## Appendix: Composition pulling inferred from two substrates

**Premises.** A coherent $c$-plane In$_x$Ga$_{1-x}$N film grows in equilibrium with a vapour that fixes the exchange potential $\Delta\mu=\mu_{\rm InN}-\mu_{\rm GaN}$. The substrate is rigid. Let $g(x)$ be the unstrained free energy per mole of formula units, $x_0$ the composition of the relaxed alloy in the same vapour, and $x_s$ the composition lattice-matched to the substrate. With constant $\eta=d\ln a/dx$, the in-plane strain is $\epsilon=-\eta(x-x_s)$.

The elastic energy density is
$$w=(C_{11}+C_{12})\epsilon^2+2C_{13}\epsilon\epsilon_z+\tfrac12C_{33}\epsilon_z^2 .$$
The free surface sets $\epsilon_z=-2C_{13}\epsilon/C_{33}$, so $w=Y\epsilon^2$ with $Y=C_{11}+C_{12}-2C_{13}^2/C_{33}$. For constant molar volume $V$, the strain energy per mole is $B(x-x_s)^2$, where $B=VY\eta^2$.

**Linear law.** Minimising $g+B(x-x_s)^2-\Delta\mu\,x$ and using $\Delta\mu=g'(x_0)$ gives
$$g'(x)-g'(x_0)+2B(x-x_s)=0 .$$
To first order in $x-x_0$, with $g''(x_0)+2B>0$,
$$x-x_0=-f(x_0-x_s),\qquad f=\frac{2B}{g''(x_0)+2B}.$$

**Data.** These values are made for the exercise and rounded. Both films grow at 1000 K in the same vapour.

| Substrate | $x_s$ | Film composition |
|---|---|---|
| GaN | 0 | $x_1=$ 0.0084 |
| Relaxed InGaN template | $x_t=$ 0.02 | $x_2=$ 0.0118 |

The errors of $x_1$, $x_2$ and $x_t$ are independent, each with standard deviation $\sigma=$ 0.0002. Find $x_0$ and $g''(x_0)$.

The model film takes the GaN values $C_{11}=$ 390 GPa and $C_{33}=$ 398 GPa (compiled values, Oses 2018). Assumed parameters are $C_{12}=$ 140 GPa, $C_{13}=$ 100 GPa, $V=$ 14 cm³/mol and $\eta=$ 0.11. Hence $B=$ 81.3 kJ/mol.

**Inversion.** Subtracting the law for the two substrates eliminates $x_0$:
$$f=\frac{x_2-x_1}{x_t},\qquad x_0=\frac{x_1}{1-f},\qquad g''(x_0)=2B\,\frac{1-f}{f}.$$
The data give $f=$ 0.170.

**Errors.** Let $\delta=x_2-x_1$ and $D=x_t-\delta$. Then $x_0=x_1x_t/D$ and $g''=2B(x_t/\delta-1)$. Differentiating with respect to the three data and adding the squared contributions gives, to first order in the errors,
$$\sigma_{x_0}=\frac{\sigma}{D^2}\sqrt{x_t^2(x_t-x_2)^2+x_t^2x_1^2+x_1^2\delta^2},$$
$$\sigma_{g''}=\frac{2B\sigma}{\delta}\sqrt{\frac{2}{f^2}+1}.$$

Therefore
$$x_0=0.01012\pm 0.00017,$$
$$g''(x_0)=(794\pm 80)\ \text{kJ/mol}.$$
These intervals contain the data errors at fixed $B$. A relative error in $B$ passes unchanged to $g''$ and leaves $x_0$ unaffected.

**Test of the linearisation.** Take a regular solution,
$$g=RT[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x),$$
up to terms linear in $x$. The unexpanded balance fixes $\Omega$ through $g'(x_2)-g'(x_1)=2BD$, and then $x_0$ through $g'(x_0)=g'(x_1)+2Bx_1$. The same data now yield $x_0=$ 0.00997 and $g''(x_0)=$ 796 kJ/mol. Each differs from its linear estimate by less than the standard deviation derived above.

Between the two data points, the regular-solution curve sags below the straight line of the linear law. Both curves show the film composition $x$ against $x_s$ in the same vapour, at 1000 K and with $B=$ 81.3 kJ/mol. The vertical line marks the linear estimate of $x_0$, the substrate composition at which the linear law gives an unstrained film, $x=x_s$.

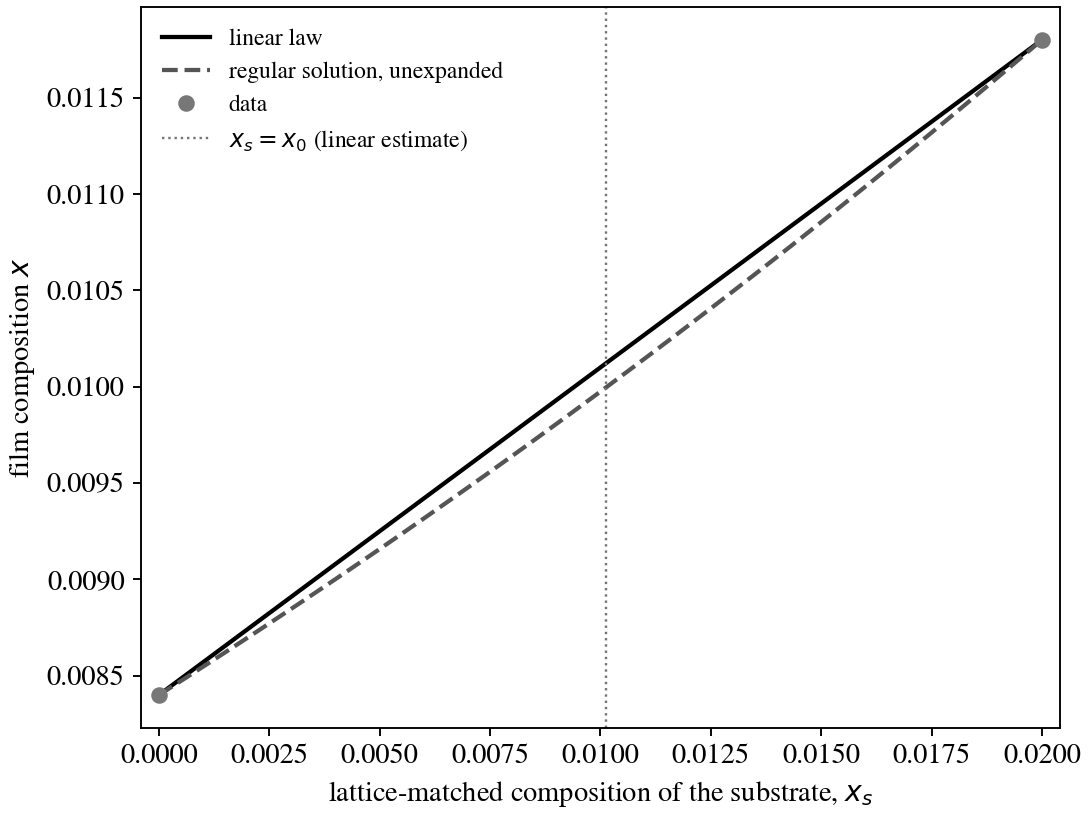

